Parity rule for the Dresselhaus splitting in an ideal Si well

Question

An ideal (001) Si well of N = 41 atomic planes lies between two identical barriers, with no applied field. How does the spin splitting of its lowest electron states, at fixed in-plane wave vector, respond to each change?

(a) One plane is added on top.
(b) Two planes are added on top.
(c) The whole well is moved up by one plane.
(d) A weak electric field is applied along [001].
(e) The same field is applied to the well of (a).
(f) The field is made strong.
(g) The upper interface is made weaker than the lower one.

Predict sign and size by reasoning, then calculate.

1. Symmetry of the well

Si has the diamond structure (as compiled by Wing 2021). Take x, y, z along [100], [010], [001], and let a be the cubic lattice constant. In units of a/4, sublattice A consists of the points whose three coordinates are even and sum to a multiple of 4. Sublattice B is A shifted by (1, 1, 1). Atomic plane n lies at height na/4; even planes belong to A, odd planes to B.

"Ideal" means that planes 1 to N are Si and all other planes hold one barrier species on the same lattice. There is no magnetic field, so time reversal is a symmetry.

The upward bonds of an A atom are (1, 1, 1) and (−1, −1, 1). Those of a B atom are (1, −1, 1) and (−1, 1, 1). Seen from above, the bonds from plane n to plane n + 1 therefore run along [110] for even n and along [1 −1 0] for odd n. The lower interface (n = 0) has [110] bonds. The upper interface (n = N) has bonds parallel to these for even N and perpendicular to them for odd N.

An operation that keeps the direction of z must leave each plane in place and keep its bond direction. This leaves the identity, the twofold rotation about z and the mirrors x ↔ y and x ↔ −y: the group C2v. An operation that reverses z must exchange the two interfaces.

N odd. The middle of the well is an atomic plane. The rotoreflection S4, (x, y, z) → (y, −x, −z), about one of its atoms maps the lattice onto itself and exchanges the perpendicular interfaces. With C2v it generates D2d, which has no inversion.

N even. The middle of the well passes through bond midpoints. Inversion about such a point swaps A and B and exchanges the parallel interfaces. With C2v it generates D2h.

2. The parity rule

Take a Kramers doublet built on a nondegenerate orbital state. Its Pauli matrices σ transform as an axial vector, and the in-plane wave vector (kx, ky) = k(cos φ, sin φ) as a polar vector. Time reversal allows products of one σ with one component of k. The twofold rotation removes those containing σz. The mirror x ↔ y sends (kx, ky) → (ky, kx) and (σx, σy) → (−σy, −σx). Two invariants of C2v remain:

R = σx ky − σy kx (Rashba),
D = σx kx − σy ky (Dresselhaus).

To first order in k the spin Hamiltonian of the doublet is

h = αR + βD = σx(αky + βkx) − σy(αkx + βky). (1)

Its two eigenvalues differ by

δ = 2k √(α² + β² + 2αβ sin 2φ). (2)

So δ = 2k|α + β| along [110] and δ = 2k|α − β| along [1 −1 0].

S4 sends (kx, ky) → (ky, −kx) and (σx, σy) → (−σy, σx). Hence R → −R and D → D. Inversion reverses k and keeps σ, so it reverses both R and D. The rule follows:

N odd (D2d): α = 0, β is allowed, and δ = 2|β|k in every direction.
N even (D2h): α = β = 0.

For even N the result holds beyond first order in k. Inversion combined with time reversal keeps k and squares to −1, so by Kramers' theorem every level is twofold at each k.

3. A model for the size

Symmetry does not fix the size of β. Take a model well with two valleys at wave vectors ±k₀ along z, each invariant under C2v, and with mass m along z. Measure z from the middle of the well. Hard walls stand at z₁ = −L/2 and z₂ = +L/2, with L = Na/4. The assumed parameters are a = 0.54 nm, m = 0.9 mₑ and k₀ = 0.85 × 2π/a. All numerical results below are the model's.

Envelope. An electric field F along +z gives the electron the potential energy fz, with f = eF and e > 0. Positive F pushes it toward the lower interface. The real, normalised ground-state envelope ψ obeys

−(ħ²/2m)ψ″ + fzψ = Eψ, ψ(z₁) = ψ(z₂) = 0.

Define the weight of interface i, and the sum and difference of the weights:

Pᵢ = (ħ²/2m) ψ′(zᵢ)², S = P₁ + P₂, Q = P₁ − P₂. (3)

Pᵢ is the force on wall i: moving that wall outward by dz lowers E by Pᵢ dz. By the envelope equation, the derivative of (ħ²/2m)ψ′² + (E − fz)ψ² is −fψ². Integration across the well gives the force balance

Q = f. (4)

At zero field ψ = √(2/L) cos(πz/L), with energy E₀ = π²ħ²/(2mL²). Then

P₁ = P₂ = P = 2E₀/L = π²ħ²/(mL³). (5)

Interfaces. Treat each interface as a contact perturbation proportional to Pᵢ, to first order within the ground subband. Let τx, τy be Pauli matrices in the space of the two valleys. A contact at zᵢ couples the valleys with the phase exp(∓2ik₀zᵢ), and we assume this phase for all its intervalley terms. With θ = k₀L the coupling matrices are

T₁ = τx cos θ − τy sin θ, T₂ = τx cos θ + τy sin θ.

The lower interface has C2v symmetry, so it may contain both R and D:

H₁ = P₁[λT₁ + (r₀ + r₁T₁)R + (d₀ + d₁T₁)D]. (6)

Here λ is the spin-independent valley coupling, r₀ and d₀ act within a valley, and r₁ and d₁ act between valleys. Terms common to all four states are left out. The assumed values are

λ = 0.1 nm,
r₀ = 0.0002 nm², r₁ = 0.0001 nm²,
d₀ = 0.001 nm², d₁ = 0.0005 nm².

The upper interface is the image of the lower one under S4 (N odd) or inversion (N even). Either operation swaps the valleys; choose the valley phases so that it acts as τx, which turns T₁ into T₂. With the signs of Section 2,

H₂ = P₂[λT₂ − (r₀ + r₁T₂)R − (−1)ᴺ(d₀ + d₁T₂)D]. (7)

The Rashba terms of the two interfaces enter with opposite signs for every N. The Dresselhaus terms enter with equal signs for odd N and opposite signs for even N.

Doublets. The total H = H₁ + H₂ contains two valley matrices,

M₊ = P₁T₁ + P₂T₂ = S cos θ τx − Q sin θ τy,
M₋ = P₁T₁ − P₂T₂ = Q cos θ τx − S sin θ τy.

They obey M₊² = W² and M₊M₋ + M₋M₊ = 2SQ, where

W = √(S² cos²θ + Q² sin²θ). (8)

At k = 0, H = λM₊. It has two doublets at ηλW, with η = −1 for the lower and η = +1 for the upper one. The valley splitting is Ev = 2λW. In doublet η the mean of M₊ is ηW, and the anticommutator gives ηSQ/W for the mean of M₋.

Take the spin terms small compared with Ev and project H on each doublet. The result has the form (1), with

α = Q(r₀ + ηr₁S/W), any N, (9)
β = d₀S + ηd₁W, N odd, (10)
β = Q(d₀ + ηd₁S/W), N even. (11)

Subscripts − and + on α, β and δ will name the lower and upper doublet. For Q = 0, equations (9) to (11) reproduce the parity rule. The term r₁M₋R survives at Q = 0, but it connects the two doublets and has no matrix element within either.

4. The reference well

At zero field S = 2P, Q = 0 and W = 2P|cos θ|. For odd N,

β = 2P(d₀ + ηd₁|cos θ|). (12)

The three widths needed have these values:

N = 41: L = 5.54 nm, P = 4.93 meV/nm, |cos θ| = 0.233, Ev = 0.460 meV.
N = 42: L = 5.67 nm, P = 4.58 meV/nm, |cos θ| = 0.891, Ev = 1.63 meV.
N = 43: L = 5.80 nm, P = 4.27 meV/nm, |cos θ| = 0.649, Ev = 1.11 meV.

For 41 planes α = 0, β₋ = 8.71 μeV nm and β₊ = 11.0 μeV nm. All splittings are quoted at k = 0.1 nm⁻¹. Here δ₋ = 1.74 μeV and δ₊ = 2.20 μeV.

Both splittings are below a hundredth of Ev, and Ev is below a tenth of the subband spacing 3E₀ = 40.9 meV. The reference well thus meets the premises of both first-order steps.

5. Responses

(a) One plane added: 41 → 42

Reasoning. The upper interface bonds turn by 90°, and the well gains an inversion centre. The two Dresselhaus contributions, which added before, now cancel. The splitting must fall to zero, although the width grows by just 2.4 %.

Calculation. With P₁ = P₂ = P and N even, (6) and (7) give

H = 2P[λ cos θ τx − sin θ τy (r₁R + d₁D)].

The two terms anticommute, and each squares to a multiple of the unit matrix. So H² is a multiple of the unit matrix. Since H is traceless, its four eigenvalues form two degenerate pairs. Thus δ₋ = δ₊ = 0, without use of the projection. Removing one plane gives the same zero.

(b) Two planes added: 41 → 43

Reasoning. The parity is kept, so α stays zero and β stays finite. Two factors in (12) change. The weight P falls as N⁻³, which lowers the mean of β₋ and β₊ by about 3 × 2/41, or 15 %. The phase θ advances by k₀a/2, and |cos θ| rises. This pushes β₋ down and β₊ up. In the lower doublet both effects lower β. In the upper doublet they compete.

Calculation. P, and with it the mean of β, is multiplied by (41/43)³ = 0.867. The bracket in (12) is multiplied by 0.765 in the lower doublet and by 1.19 in the upper one. Hence

β₋ = 5.77 μeV nm, a fall of 34 %,
β₊ = 11.3 μeV nm, a rise of 2.8 %.

The splittings change in the same proportions. In the upper doublet the valley phase outweighs the loss of interface weight, so the wider well has the larger splitting.

(c) The well moved up by one plane

Reasoning. Si now fills planes 2 to 42. The number of planes is still odd, but the bonds at both interfaces have turned by 90°. The new well is the image of the old one under a screw operation of the lattice: (x, y, z) → (−y, x, z), followed by a shift of (1, 1, 1)a/4. In fixed crystal axes β should reverse and keep its size.

Calculation. The rotation sends (kx, ky) → (−ky, kx) and (σx, σy) → (−σy, σx). So R → R and D → −D, which reverses d₀ and d₁ in (12):

β₋ = −8.71 μeV nm, β₊ = −11.0 μeV nm.

The splittings are unchanged. At given k the spin of each branch points the opposite way. By the same argument, adding one plane on each side of the reference well gives the values of (b) with reversed sign.

(d) A weak field on 41 planes

Reasoning. S4 maps the well in field F onto the well in field −F. It reverses α and keeps β. So α is odd in F and starts at first order, while β is even in F and changes at second order.

Expand in f/P and in f tan θ/(2P). Equations (4) and (9) give, to first order,

α ≈ f(r₀ + ηr₁/|cos θ|). (13)

For 41 planes r₁/|cos θ| exceeds r₀. A positive field therefore makes α₋ negative and α₊ positive.

The change of β needs S to second order. The zero-field levels are j²E₀. The matrix element of z between level 1 and an even level j has magnitude 8jL/[π²(j² − 1)²], and it vanishes for odd j. Second-order perturbation theory gives

E − E₀ = −[64f²L²/(π⁴E₀)] Σ j²/(j² − 1)⁵ = −(15 − π²)f²L²/(48π²E₀),

with the sum over even j. This shift is proportional to L⁴. Widening the well about its middle moves each wall by dL/2, so S = −2 ∂E/∂L:

S ≈ 2P + 2κf²/P, κ = (15 − π²)/(6π²) = 0.0866.

From (8), W ≈ S|cos θ| + f² sin²θ/(4P|cos θ|). The change of (10) is then

Δβ ≈ (f²/P)[2κ(d₀ + ηd₁|cos θ|) + ηd₁ sin²θ/(4|cos θ|)]. (14)

In the upper doublet both terms are positive. In the lower doublet the second is negative and, for 41 planes, the larger in size. For F = 0.5 mV/nm the predictions are

α₋ ≈ −0.114 μeV nm, α₊ ≈ 0.314 μeV nm,
Δβ₋ ≈ −0.0179 μeV nm, Δβ₊ ≈ 0.0355 μeV nm.

Calculation. For f > 0 put ℓ = [ħ²/(2mf)]^(1/3) and u = (z − E/f)/ℓ. The envelope equation becomes Airy's equation. The walls lie at u₁ and u₂ = u₁ + L/ℓ, where L/ℓ = (2π²f/P)^(1/3). The solution that vanishes at the lower wall is

ψ ∝ Ai(u)Bi(u₁) − Bi(u)Ai(u₁).

The ground state belongs to the largest root u₁ of Ai(u₂)Bi(u₁) = Bi(u₂)Ai(u₁). The Wronskian of Ai and Bi is constant, so the slopes at the walls have the ratio ρ = ψ′(z₂)/ψ′(z₁) = Bi(u₁)/Bi(u₂). Then P₂/P₁ = ρ², and (4) gives

S = f(1 + ρ²)/(1 − ρ²). (15)

Here ρ² = 0.904, S = 9.864 meV/nm and W = 2.354 meV/nm. Equations (9) and (10) give

α₋ = −0.110 μeV nm, α₊ = 0.310 μeV nm,
Δβ₋ = −0.0176 μeV nm, Δβ₊ = 0.0352 μeV nm.

All four signs are as predicted. By (2), δ₋ falls to 1.72 μeV along [110] and rises to 1.76 μeV along [1 −1 0]. Reversing the field exchanges the two directions.

(e) The same field on 42 planes

Reasoning. Now it is inversion that maps F onto −F, and it reverses both α and β. Both are odd in F, and the splitting grows from zero in proportion to |F|. The field thus produces a Dresselhaus term as well as a Rashba term, because it upsets the cancellation between the interfaces. To first order α follows (13), and (11) gives

β ≈ f(d₀ + ηd₁/|cos θ|). (16)

For 42 planes d₁/|cos θ| is below d₀ and r₁/|cos θ| is below r₀. All four coefficients are therefore positive for F > 0. The mean of β over the doublets is d₀f, against 2d₀P in the reference well: a fraction 0.051 of it.

Calculation. Equations (15) and (8) give S/W = 1.12. From (9) and (11),

α₋ = 0.0439 μeV nm, α₊ = 0.156 μeV nm,
β₋ = 0.220 μeV nm, β₊ = 0.780 μeV nm.

In both doublets the induced Dresselhaus coefficient exceeds the Rashba coefficient. The splitting δ₋ is 0.0527 μeV along [110] and 0.0351 μeV along [1 −1 0].

(f) A strong field

Reasoning. For f ≫ P the electron is pressed against the lower interface, and P₂/P₁ → 0. The parity of N enters through H₂, so it drops out. With S → f and W → f, equations (9) to (11) give, for both parities,

α → f(r₀ + ηr₁), β → f(d₀ + ηd₁). (17)

Take F = 30 mV/nm, so that f/P = 6.1 for 41 planes. The prediction is α₋ ≈ 3 μeV nm and β₋ ≈ 15 μeV nm. For 41 planes both weak-field trends of the lower doublet should thus turn round: α₋ becomes positive, and β₋ rises above its zero-field value.

Calculation. Equation (15) with (8) to (11) gives

N = 41: P₂/P₁ = 0.0037, α₋ = 2.98 μeV nm, β₋ = 15.2 μeV nm.
N = 42: P₂/P₁ = 0.0026, α₋ = 3.00 μeV nm, β₋ = 15.0 μeV nm.

Adding one plane now lowers β₋ by 1.5 %, whereas at zero field it removed β₋ altogether.

The field F runs from near zero to 30 mV/nm in the plot, which shows β₋ and α₋ from (15) and (8) to (11) for 41 and 42 planes with equal interfaces. As F → 0 the parity rule holds: β₋ tends to 8.71 μeV nm for odd N, while the other three coefficients vanish. With rising field, β₋ and α₋ of the odd well first fall and then turn round, and the curves of the two wells approach the common limit (17).

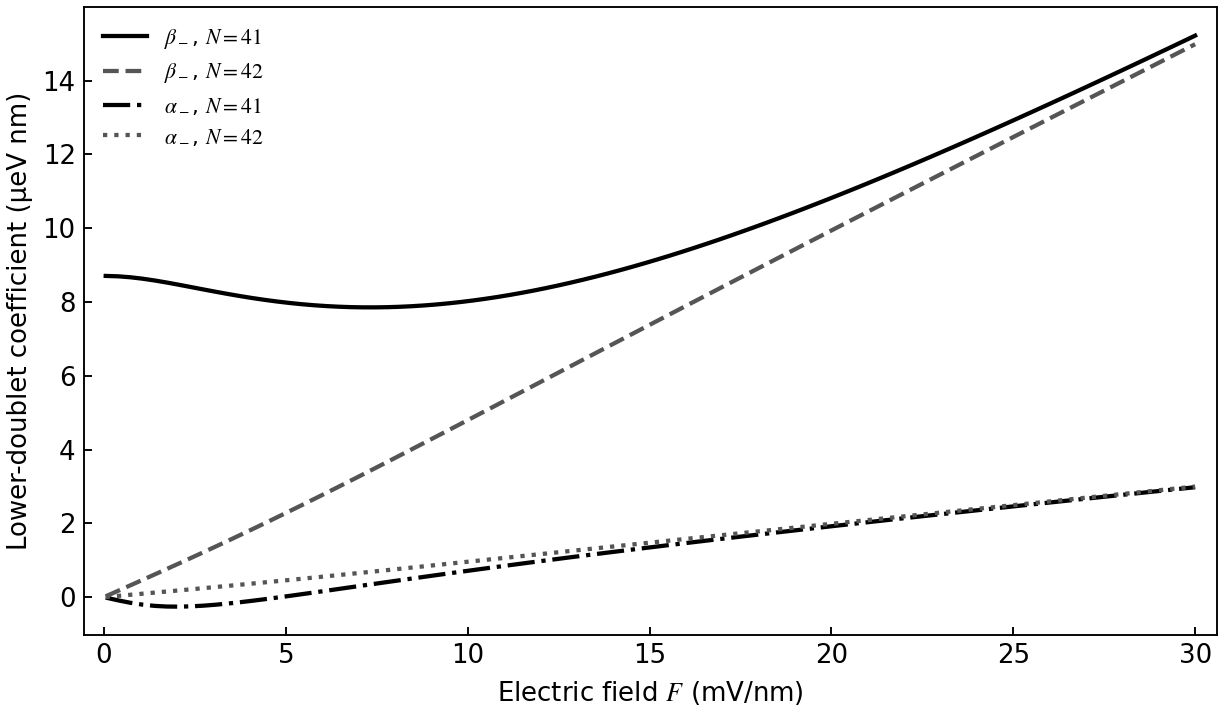

(g) A weaker upper interface

Reasoning. Return to F = 0 and multiply all five couplings of the upper interface by 1 − ε, with ε = 0.1. No operation exchanges the interfaces any longer, so the group is C2v for either parity. The change is equivalent to replacing P₂ by (1 − ε)P in (7). Equations (8) to (11) then hold with

S = (2 − ε)P, Q = εP.

For 41 planes, S and W both fall by the fraction ε/2 to first order in ε. So β falls by about 5.0 % in both doublets. A Rashba term appears, given by (13) with εP in place of f; α₋ is negative. For 42 planes, (16) with the same replacement predicts a positive β₋ of about 0.201 μeV nm.

Calculation.

N = 41: α₋ = −0.108 μeV nm, β₋ = 8.24 μeV nm, a fall in β₋ of 5.3 %.
N = 42: α₋ = 0.0403 μeV nm, β₋ = 0.201 μeV nm.

To first order in ε, the well of 42 planes has the spin splitting of an ideal well in a field εP/e = 0.46 mV/nm. An even number of planes therefore does not by itself remove the splitting: the rule also needs its premise of equal interfaces.